\section*{The Aharonov--Bergmann--Lebowitz rule}

A quantum system with a Hilbert space of finite dimension is prepared at time $t_i$ in the normalised state $|\psi\rangle$. At a later time $t$ it undergoes a measurement described by nonzero Hermitian projectors $P_n$ with
\begin{equation}
P_nP_m=\delta_{nm}P_n,\qquad \sum_n P_n=1 .
\label{eq:proj}
\end{equation}
The measurement is ideal: it is instantaneous, a normalised state $|\xi\rangle$ gives the outcome $n$ with probability $\langle\xi|P_n|\xi\rangle$ (Born rule), and the system is then left in the state $P_n|\xi\rangle$, normalised (L\"uders rule). We call the measurement \emph{resolved} if every projector has rank one, and \emph{degenerate} otherwise.

At a final time $t_f$ a second ideal measurement is made, one of whose projectors is $|\phi\rangle\langle\phi|$, with $|\phi\rangle$ normalised. A run is kept if this outcome occurs and is discarded otherwise; this is the \emph{post-selection}. The evolution is given by the unitary operator $U_1$ from $t_i$ to $t$ and by $U_2$ from $t$ to $t_f$. Neither operator depends on the set $\{P_n\}$ or on the outcome. We write $\tau_1=t-t_i$, $\tau_2=t_f-t$ and $T=\tau_1+\tau_2$.

\subsection*{Problem 1. Conditioning on a later outcome}

(a) Find the joint probability that the intermediate outcome is $n$ and the run is kept. (b) Find the probability of $n$ among the kept runs. (c) Show that the Born rule is recovered by averaging over the outcomes of a resolved final measurement.

\paragraph{Solution.}
(a) Carry the prepared state forward and the post-selected state backward to the time $t$:
\begin{equation}
|u\rangle=U_1|\psi\rangle,\qquad |v\rangle=U_2^\dagger|\phi\rangle .
\end{equation}
The outcome $n$ occurs with probability $b_n=\langle u|P_n|u\rangle$. For $b_n>0$ it leaves the state $P_n|u\rangle/\sqrt{b_n}$, which evolves with $U_2$ and passes the post-selection with probability $|\langle v|P_n|u\rangle|^2/b_n$. In the product of the two probabilities $b_n$ cancels:
\begin{equation}
\mathrm{Prob}(n\text{ and kept})=|a_n|^2,\qquad
a_n=\langle v|P_n|u\rangle=\langle\phi|U_2P_nU_1|\psi\rangle .
\label{eq:joint}
\end{equation}
If $b_n=0$, then $P_n|u\rangle=0$ and $a_n=0$, so the formula covers this case too.

(b) The intermediate outcomes are mutually exclusive and exhaustive. The probability that a run is kept is therefore
\begin{equation}
N=\sum_m|a_m|^2 .
\label{eq:N}
\end{equation}
For $N>0$ the definition of conditional probability gives the Aharonov--Bergmann--Lebowitz (ABL) rule,
\begin{equation}
\mathrm{Prob}(n)=\frac{|\langle\phi|U_2P_nU_1|\psi\rangle|^2}{\sum_m|\langle\phi|U_2P_mU_1|\psi\rangle|^2}.
\label{eq:abl}
\end{equation}
For $N=0$ no run is kept and the conditional probability is undefined.

By \eqref{eq:proj}, $\sum_n a_n=\langle\phi|U_2U_1|\psi\rangle$. Without the intermediate measurement a run would thus be kept with probability
\begin{equation}
\Big|\sum_n a_n\Big|^2=N+\sum_{m\ne n}a_m^*a_n .
\end{equation}
The measurement removes the cross terms from this sum.

(c) Let the final measurement have the orthonormal eigenvectors $|\phi_k\rangle$. Denote by $N_k$ and $\mathrm{Prob}_k(n)$ the quantities \eqref{eq:N} and \eqref{eq:abl} for $\phi=\phi_k$, and count a term with $N_k=0$ as zero. Completeness of the $|\phi_k\rangle$ and unitarity of $U_2$ give
\begin{equation}
\sum_k N_k\,\mathrm{Prob}_k(n)=\sum_k|\langle\phi_k|U_2P_n|u\rangle|^2
=\langle u|P_nU_2^\dagger U_2P_n|u\rangle=b_n .
\end{equation}
This is the Born probability, which contains neither $U_2$ nor any projector other than $P_n$.

\subsection*{Problem 2. Time symmetry}

(a) Show that \eqref{eq:abl} is unchanged when $|u\rangle$ and $|v\rangle$ are interchanged. (b) Let $\Theta$ be the antiunitary operator of time reversal, so that $\langle\Theta\xi|\Theta\eta\rangle=\langle\xi|\eta\rangle^*$. Construct an experiment that starts from $\Theta|\phi\rangle$, ends on $\Theta|\psi\rangle$ and has the same probabilities. Find its Hamiltonian if the original Hamiltonian $H$ is independent of time.

\paragraph{Solution.}
(a) Since $P_n$ is Hermitian,
\begin{equation}
\langle u|P_n|v\rangle=\langle\psi|U_1^\dagger P_nU_2^\dagger|\phi\rangle=a_n^* .
\label{eq:swap}
\end{equation}
Every $|a_n|^2$ is unchanged, and hence so are the numerator and the denominator of \eqref{eq:abl}. The earlier and the later condition enter the rule in the same way.

(b) Define
\begin{equation}
\tilde U_j=\Theta U_j^\dagger\Theta^{-1}\quad(j=1,2),\qquad
\tilde P_n=\Theta P_n\Theta^{-1}.
\end{equation}
The $\tilde U_j$ are unitary, and the $\tilde P_n$ are Hermitian projectors that obey \eqref{eq:proj}. Prepare $\Theta|\phi\rangle$, evolve with $\tilde U_2$, measure $\{\tilde P_n\}$, evolve with $\tilde U_1$ and post-select $\Theta|\psi\rangle$. The inner factors $\Theta^{-1}\Theta$ cancel in the amplitude, and antiunitarity together with \eqref{eq:swap} gives
\begin{equation}
\tilde a_n=\langle\Theta\psi|\tilde U_1\tilde P_n\tilde U_2|\Theta\phi\rangle
=\langle\psi|U_1^\dagger P_nU_2^\dagger|\phi\rangle^*=a_n .
\label{eq:rev}
\end{equation}
The reversed experiment therefore has the same $N$ and the same $\mathrm{Prob}(n)$.

For $U_j=\exp(-iH\tau_j/\hbar)$, the relation $\Theta i=-i\Theta$ yields
\begin{equation}
\tilde U_j=\exp(-i\tilde H\tau_j/\hbar),\qquad \tilde H=\Theta H\Theta^{-1}.
\end{equation}
The reversed experiment runs under $\tilde H$, with the two intervals in the opposite order. Equation \eqref{eq:rev} does not require $\tilde H=H$; when that equality holds, both experiments run under the same Hamiltonian.

\subsection*{Problem 3. Dependence on the whole set of projectors}

In three dimensions let $P_0,P_+,P_-$ be a complete set of rank-one projectors, and put $Q=P_++P_-$. Assume $a_0\ne0$ and $w=|a_+|^2+|a_-|^2>0$. (a) Compare the probability of the outcome $0$ among the kept runs for the resolved set $\{P_0,P_+,P_-\}$ and for the degenerate set $\{P_0,Q\}$. (b) Bound the second probability in terms of the first. (c) Can the probability belonging to a fixed projector depend on the rest of the set in two dimensions?

\paragraph{Solution.}
(a) The amplitude \eqref{eq:joint} is linear in the projector, so the amplitude of $Q$ is $a_++a_-$. The ABL rule gives
\begin{equation}
p_{\rm res}=\frac{|a_0|^2}{|a_0|^2+|a_+|^2+|a_-|^2},\qquad
p_{\rm deg}=\frac{|a_0|^2}{|a_0|^2+|a_++a_-|^2}.
\label{eq:two}
\end{equation}
The numerators agree, while the probabilities of keeping a run differ by
\begin{equation}
N_{\rm deg}-N_{\rm res}=2\,\mathrm{Re}(a_+^*a_-).
\end{equation}
Hence $p_{\rm deg}=p_{\rm res}$ if and only if $\mathrm{Re}(a_+^*a_-)=0$. The joint probability of the outcome $0$ and a successful post-selection is fixed by $P_0$. The conditional probability also depends on how the complement $1-P_0$ is divided, because that division sets how many of the other runs are kept.

Measuring the resolved set and afterwards pooling the records $+$ and $-$ gives the pooled outcome the weight $|a_+|^2+|a_-|^2$. This procedure reproduces $p_{\rm res}$, and is thus a different operation from the ideal measurement of $Q$, whose weight is $|a_++a_-|^2$.

(b) Define $\kappa=2\,\mathrm{Re}(a_+^*a_-)/w$. Then $|a_+\pm a_-|^2=w(1\pm\kappa)\ge0$, so $-1\le\kappa\le1$. Equation \eqref{eq:two} becomes
\begin{equation}
\frac1{p_{\rm deg}}-1=(1+\kappa)\left(\frac1{p_{\rm res}}-1\right),
\end{equation}
and the two extreme values of $\kappa$ give
\begin{equation}
\frac{p_{\rm res}}{2-p_{\rm res}}\le p_{\rm deg}\le1 .
\label{eq:bounds}
\end{equation}
The lower bound is reached for $a_+=a_-$ and the upper bound for $a_+=-a_-$.

(c) In two dimensions the complement of a rank-one projector has rank one and cannot be divided, and a projector of rank two is the identity. One projector then determines the whole set. Dependence on the rest of the set requires at least three dimensions.

\subsection*{Problem 4. A meter that connects the two cases}

A meter without dynamics of its own starts in the normalised state $|\chi\rangle$. At time $t$ it is coupled instantaneously to the system by the unitary operator $W=\sum_nP_n\otimes V_n$, where each $V_n$ is unitary. (a) Show that the ABL rule results when the states $|\chi_n\rangle=V_n|\chi\rangle$ are orthonormal.

(b) For the three projectors of Problem 3, let the meter consist of a two-state flag, initially down, and a pointer with position $x$, momentum $\hat p$ and wave function
\begin{equation}
\chi(x)=(2\pi\sigma^2)^{-1/4}\exp\!\left(-\frac{x^2}{4\sigma^2}\right).
\end{equation}
Take $V_0=1$ and $V_\pm=X\otimes\exp(\mp i\hat p\,d/\hbar)$, where $X$ flips the flag and $d\ge0$ is a length. The flag is read and the pointer is not. Find the probability that the flag is down in a kept run.

\paragraph{Solution.}
(a) After the coupling the joint state is $\sum_nP_n|u\rangle\otimes|\chi_n\rangle$. Evolving the system with $U_2$ and projecting it on $|\phi\rangle$ leaves the meter in the unnormalised state
\begin{equation}
|M\rangle=\sum_na_n|\chi_n\rangle,\qquad
\langle M|M\rangle=\sum_{m,n}a_m^*a_n\langle\chi_m|\chi_n\rangle .
\end{equation}
The squared norm is the probability of keeping the run. Projectors on the meter commute with operators on the system, so the meter may be read before or after the post-selection. For orthonormal $|\chi_n\rangle$ the reading $n$ has the joint probability $|\langle\chi_n|M\rangle|^2=|a_n|^2$, and $\langle M|M\rangle=N$. The ratio is \eqref{eq:abl}.

(b) The component of $|M\rangle$ with the flag down is $a_0\chi(x)$, with squared norm $|a_0|^2$. The component with the flag up is $a_+\chi(x-d)+a_-\chi(x+d)$. Using $(x-d)^2+(x+d)^2=2x^2+2d^2$, we find the overlap of the two displaced packets,
\begin{equation}
\gamma=\int_{-\infty}^{\infty}\chi(x-d)\,\chi(x+d)\,dx=\exp\!\left(-\frac{d^2}{2\sigma^2}\right).
\label{eq:gamma}
\end{equation}
The squared norm of the second component is thus $w+2\gamma\,\mathrm{Re}(a_+^*a_-)$, and the required probability is
\begin{equation}
p_\gamma=\frac{|a_0|^2}{|a_0|^2+|a_+|^2+|a_-|^2+2\gamma\,\mathrm{Re}(a_+^*a_-)} .
\label{eq:pgamma}
\end{equation}
For $d=0$ the meter states of $+$ and $-$ coincide, $\gamma=1$ and $p_\gamma=p_{\rm deg}$. For $d/\sigma\to\infty$ they become orthogonal, $\gamma\to0$ and $p_\gamma\to p_{\rm res}$. The resolved value is reached although the pointer is never read: the cross term is controlled by the overlap of the meter states.

\subsection*{Problem 5. The ground triplet of the NV centre}

Model the ground triplet of the nitrogen-vacancy (NV) centre in diamond as an isolated spin 1 with the assumed Hamiltonian
\begin{equation}
H=hD\,S_z^2+g\mu_BB\,S_z .
\end{equation}
The spin operators are dimensionless, $S_z|m\rangle=m|m\rangle$ for $m=0,\pm1$, the static field $B$ lies along $z$, $h=2\pi\hbar$, and $\mu_B$ is the Bohr magneton. The zero-field splitting $D=3$~GHz and the factor $g=2$ are assumed round parameters, and all results below are those of this model. Prepare and post-select
\begin{equation}
|\psi\rangle=\frac{|{+1}\rangle+|0\rangle+|{-1}\rangle}{\sqrt3},\qquad
|\phi\rangle=\frac{|{+1}\rangle+|0\rangle-|{-1}\rangle}{\sqrt3}.
\end{equation}
Find the probability of $m=0$ among the kept runs for (a) a measurement of $S_z$, (b) a measurement of $S_z^2$, and (c) the meter of Problem 4.

\paragraph{Solution.}
Put $P_0=|0\rangle\langle0|$ and $P_\pm=|{\pm1}\rangle\langle{\pm1}|$. The observable $S_z$ has the resolved set $\{P_0,P_+,P_-\}$. The observable $S_z^2=Q$ has the degenerate set $\{P_0,Q\}$ at every field, since its eigenvalues do not involve $B$.

All these projectors commute with $H$. A state left in the range of one of them stays there, so a repetition of the same measurement gives the same outcome: both measurements are non-demolition measurements. Commutation also gives $U_2P_mU_1=e^{-iE_mT/\hbar}P_m$, with $E_m=hDm^2+g\mu_BBm$, so the amplitudes do not depend on the time $t$. With the phases
\begin{equation}
\Delta=2\pi DT,\qquad \theta=\frac{g\mu_BBT}{\hbar},
\label{eq:phases}
\end{equation}
they are
\begin{equation}
a_0=\frac13,\qquad a_+=\frac13e^{-i(\Delta+\theta)},\qquad a_-=-\frac13e^{-i(\Delta-\theta)} .
\label{eq:amps}
\end{equation}

(a) Each amplitude has squared modulus $1/9$. At every field, therefore,
\begin{equation}
N_{\rm res}=\frac13,\qquad p_{\rm res}=\frac13 .
\label{eq:nvres}
\end{equation}

(b) The amplitude of $Q$ is $a_++a_-=-\tfrac{2i}{3}e^{-i\Delta}\sin\theta$, which gives
\begin{equation}
N_{\rm deg}=\frac{1+4\sin^2\theta}{9},\qquad
p_{\rm deg}=\frac1{1+4\sin^2\theta}.
\label{eq:nvdeg}
\end{equation}
The splitting $D$ drops out because it gives $a_+$ and $a_-$ a common phase. As $\theta$ goes from $0$ to $\pi/2$, $p_{\rm deg}$ falls from $1$ to $1/5$. These are the two bounds \eqref{eq:bounds} for $p_{\rm res}=1/3$.

At $B=0$ the outcome $S_z^2=1$ leaves the spin in $(|{+1}\rangle+|{-1}\rangle)/\sqrt2$. This state is stationary and orthogonal to $|\phi\rangle$, so all such runs are discarded and $m=0$ is certain in the rest. A measurement of $S_z$ with a nonzero outcome leaves $|{+1}\rangle$ or $|{-1}\rangle$ instead, and each of these passes the post-selection with probability $1/3$.

(c) From \eqref{eq:amps}, $2\,\mathrm{Re}(a_+^*a_-)=-\tfrac29\cos2\theta$. Equation \eqref{eq:pgamma} becomes
\begin{equation}
p_\gamma=\frac1{3-2\gamma\cos2\theta},
\label{eq:nvgamma}
\end{equation}
which reduces to \eqref{eq:nvres} for $\gamma=0$ and to \eqref{eq:nvdeg} for $\gamma=1$.

\subsection*{Problem 6. Other sets, and the reversed experiment}

Keep the Hamiltonian and the two states of Problem 5. (a) Find the probability $p_\perp$ of the outcome $0$ among the kept runs when $S_x^2-S_y^2$ is measured. (b) Find the probability $q_+$ of $m=+1$ for the set $\{P_+,1-P_+\}$, and decide whether one distribution over $m$ can describe both this set and $\{P_0,Q\}$ for all parameters. (c) Verify \eqref{eq:rev} for the measurement of $S_z$.

\paragraph{Solution.}
(a) With $S_\pm=S_x\pm iS_y$ and the phase convention in which their nonzero matrix elements equal $\sqrt2$,
\begin{equation}
S_x^2-S_y^2=\tfrac12(S_+^2+S_-^2)=|{+1}\rangle\langle{-1}|+|{-1}\rangle\langle{+1}| .
\end{equation}
The eigenvectors are $|0\rangle$, $|\alpha\rangle=(|{+1}\rangle+|{-1}\rangle)/\sqrt2$ and $|\beta\rangle=(|{+1}\rangle-|{-1}\rangle)/\sqrt2$, with eigenvalues $0$, $1$ and $-1$. This is a second resolved set containing $P_0$. Let $\Delta_j$ and $\theta_j$ be the phases \eqref{eq:phases} with $\tau_j$ in place of $T$. Then
\begin{equation}
\begin{aligned}
\langle\alpha|u\rangle&=\sqrt{\tfrac23}\,e^{-i\Delta_1}\cos\theta_1, &
\langle v|\alpha\rangle&=-i\sqrt{\tfrac23}\,e^{-i\Delta_2}\sin\theta_2,\\
\langle\beta|u\rangle&=-i\sqrt{\tfrac23}\,e^{-i\Delta_1}\sin\theta_1, &
\langle v|\beta\rangle&=\sqrt{\tfrac23}\,e^{-i\Delta_2}\cos\theta_2 .
\end{aligned}
\end{equation}
The products along the two rows are $a_\alpha$ and $a_\beta$, while $a_0=1/3$ as before. The ABL rule gives
\begin{equation}
p_\perp=\frac1{1+4\cos^2\theta_1\sin^2\theta_2+4\sin^2\theta_1\cos^2\theta_2}.
\end{equation}
At $B=0$ this equals $1$, whereas $p_{\rm res}=1/3$. Two resolved measurements that share $P_0$ can thus assign it different probabilities. For $B\ne0$ the projectors on $|\alpha\rangle$ and $|\beta\rangle$ do not commute with $H$, and $p_\perp$ depends on $t$. For a measurement at the midpoint, $\theta_1=\theta_2=\theta/2$ and
\begin{equation}
p_\perp=\frac1{1+2\sin^2\theta}.
\label{eq:perp}
\end{equation}

(b) The amplitude of $1-P_+$ is $a_0+a_-=\tfrac13[1-e^{-i(\Delta-\theta)}]$, so
\begin{equation}
q_+=\frac1{1+4\sin^2[(\Delta-\theta)/2]} .
\label{eq:qplus}
\end{equation}
If $B=0$ and $DT$ is an integer, then $q_+=1$ and $p_{\rm deg}=1$. A test for $m=+1$ succeeds in every kept run, and so does a test for $m=0$. No single distribution over $m$ gives both values, since their sum exceeds $1$. The two certainties belong to different experiments, each with its own set of kept runs. The measurement of $S_z$, which tests both alternatives in the same run, gives $1/3$ for each.

(c) Take the antilinear operator defined by $\Theta|m\rangle=(-1)^{1-m}|{-m}\rangle$, which reverses all three spin components. Then $\tilde H$ is $H$ with $B$ replaced by $-B$, and $\tilde P_m=P_{-m}$. The reversed experiment starts from and ends on
\begin{equation}
\Theta|\phi\rangle=\frac{-|{+1}\rangle-|0\rangle+|{-1}\rangle}{\sqrt3},\qquad
\Theta|\psi\rangle=\frac{|{+1}\rangle-|0\rangle+|{-1}\rangle}{\sqrt3},
\end{equation}
respectively. The state $|{-m}\rangle$ has the energy $E_m$ in the field $-B$. The products of its coefficients in these two states are $1/3$, $1/3$ and $-1/3$ for $m=+1$, $0$ and $-1$. Multiplying them by $e^{-iE_mT/\hbar}$ reproduces \eqref{eq:amps}, so $\tilde a_m=a_m$.

\subsection*{Problem 7. Degenerate and resolved measurement in numbers}

In the triplet model let $T=100$~ns, place the measurement at the midpoint, and give the pointer an assumed ratio $d/\sigma=1$. (a) Tabulate the probabilities for the fields 0.02, 0.04, 0.06 and 0.09~mT. (b) Find the smallest positive field at which $p_{\rm deg}=p_{\rm res}$, and the smallest at which $p_{\rm deg}$ has its minimum. (c) At $B=0$, find $p_\gamma$, the ratio $d/\sigma$ that makes it $1/2$, and the expected numbers of kept runs out of 9000 for measurements of $S_z^2$ and of $S_z$.

\paragraph{Solution.}
(a) Here $DT=300$ is an integer, and \eqref{eq:gamma} gives $\gamma=0.607$. The resolved measurement of $S_z$ has $p_{\rm res}=N_{\rm res}=1/3$ at every field. Equations \eqref{eq:phases}, \eqref{eq:nvdeg}, \eqref{eq:nvgamma}, \eqref{eq:perp} and \eqref{eq:qplus} give the other entries.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$B$ (mT) & $\theta$ (rad) & $N_{\rm deg}$ & $p_{\rm deg}$ & $p_\gamma$ & $p_\perp$ & $q_+$\\
\hline
0.02 & 0.352 & 0.164 & 0.678 & 0.482 & 0.808 & 0.891\\
0.04 & 0.704 & 0.297 & 0.374 & 0.357 & 0.544 & 0.678\\
0.06 & 1.055 & 0.448 & 0.248 & 0.276 & 0.398 & 0.497\\
0.09 & 1.583 & 0.555 & 0.200 & 0.237 & 0.333 & 0.331\\
\hline
\end{tabular}
\end{center}

In each row $N_{\rm deg}\,p_{\rm deg}=|a_0|^2=1/9$. The field changes $p_{\rm deg}$ through the number of kept runs with $S_z^2=1$.

(b) By Problem 3 the two probabilities agree when $\mathrm{Re}(a_+^*a_-)=0$, that is, when $\cos2\theta=0$. The first positive solution is $\theta=\pi/4$, or
\begin{equation}
B_\times=\frac{\pi\hbar}{4g\mu_BT}=0.0447\ \text{mT}.
\end{equation}
At this field \eqref{eq:nvgamma} gives $p_\gamma=1/3$ for every pointer displacement. The first two rows of the table lie below $B_\times$ and have $p_{\rm deg}>1/3$; the last two lie above it and have $p_{\rm deg}<1/3$. The minimum $p_{\rm deg}=1/5$ is first reached at $\theta=\pi/2$, where $B=2B_\times=0.0893$~mT.

(c) At $B=0$, equation \eqref{eq:nvgamma} gives $p_\gamma=1/(3-2\gamma)=0.560$. The value $1/2$ requires $\gamma=1/2$, and hence $d/\sigma=\sqrt{2\ln2}=1.18$.

For either observable, the expected number of runs that give $m=0$ and are kept is one ninth of the total, namely 1000. With $S_z^2$ no other run is kept, because $a_++a_-=0$. With $S_z$ a further 2000 runs with $m=\pm1$ are kept on average, which brings the expected total to 3000. For the same preparation, post-selection and projector $P_0$, the probability of $m=0$ among the kept runs is therefore $1$ in the degenerate measurement and $1/3$ in the resolved one.

The plot below follows the probability of $m=0$ among the kept runs as the field is raised, for $T=100$~ns, a measurement at the midpoint and $d/\sigma=1$. The degenerate result $p_{\rm deg}$ falls from $1$, crosses the constant $p_{\rm res}=1/3$ at $B_\times$ and reaches its minimum $1/5$ at $2B_\times=0.0893$~mT, while the meter result $p_\gamma$ stays between $p_{\rm deg}$ and $p_{\rm res}$ and shares their crossings. The probability $p_\perp$ for the second resolved set, that of $S_x^2-S_y^2$, touches $1/3$ at $2B_\times$ but never falls below it.

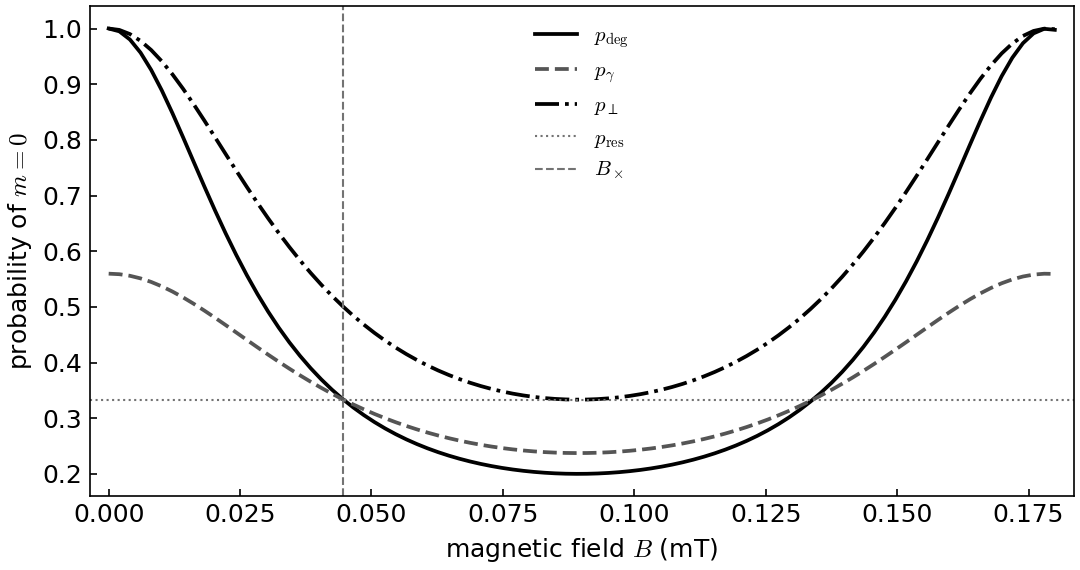

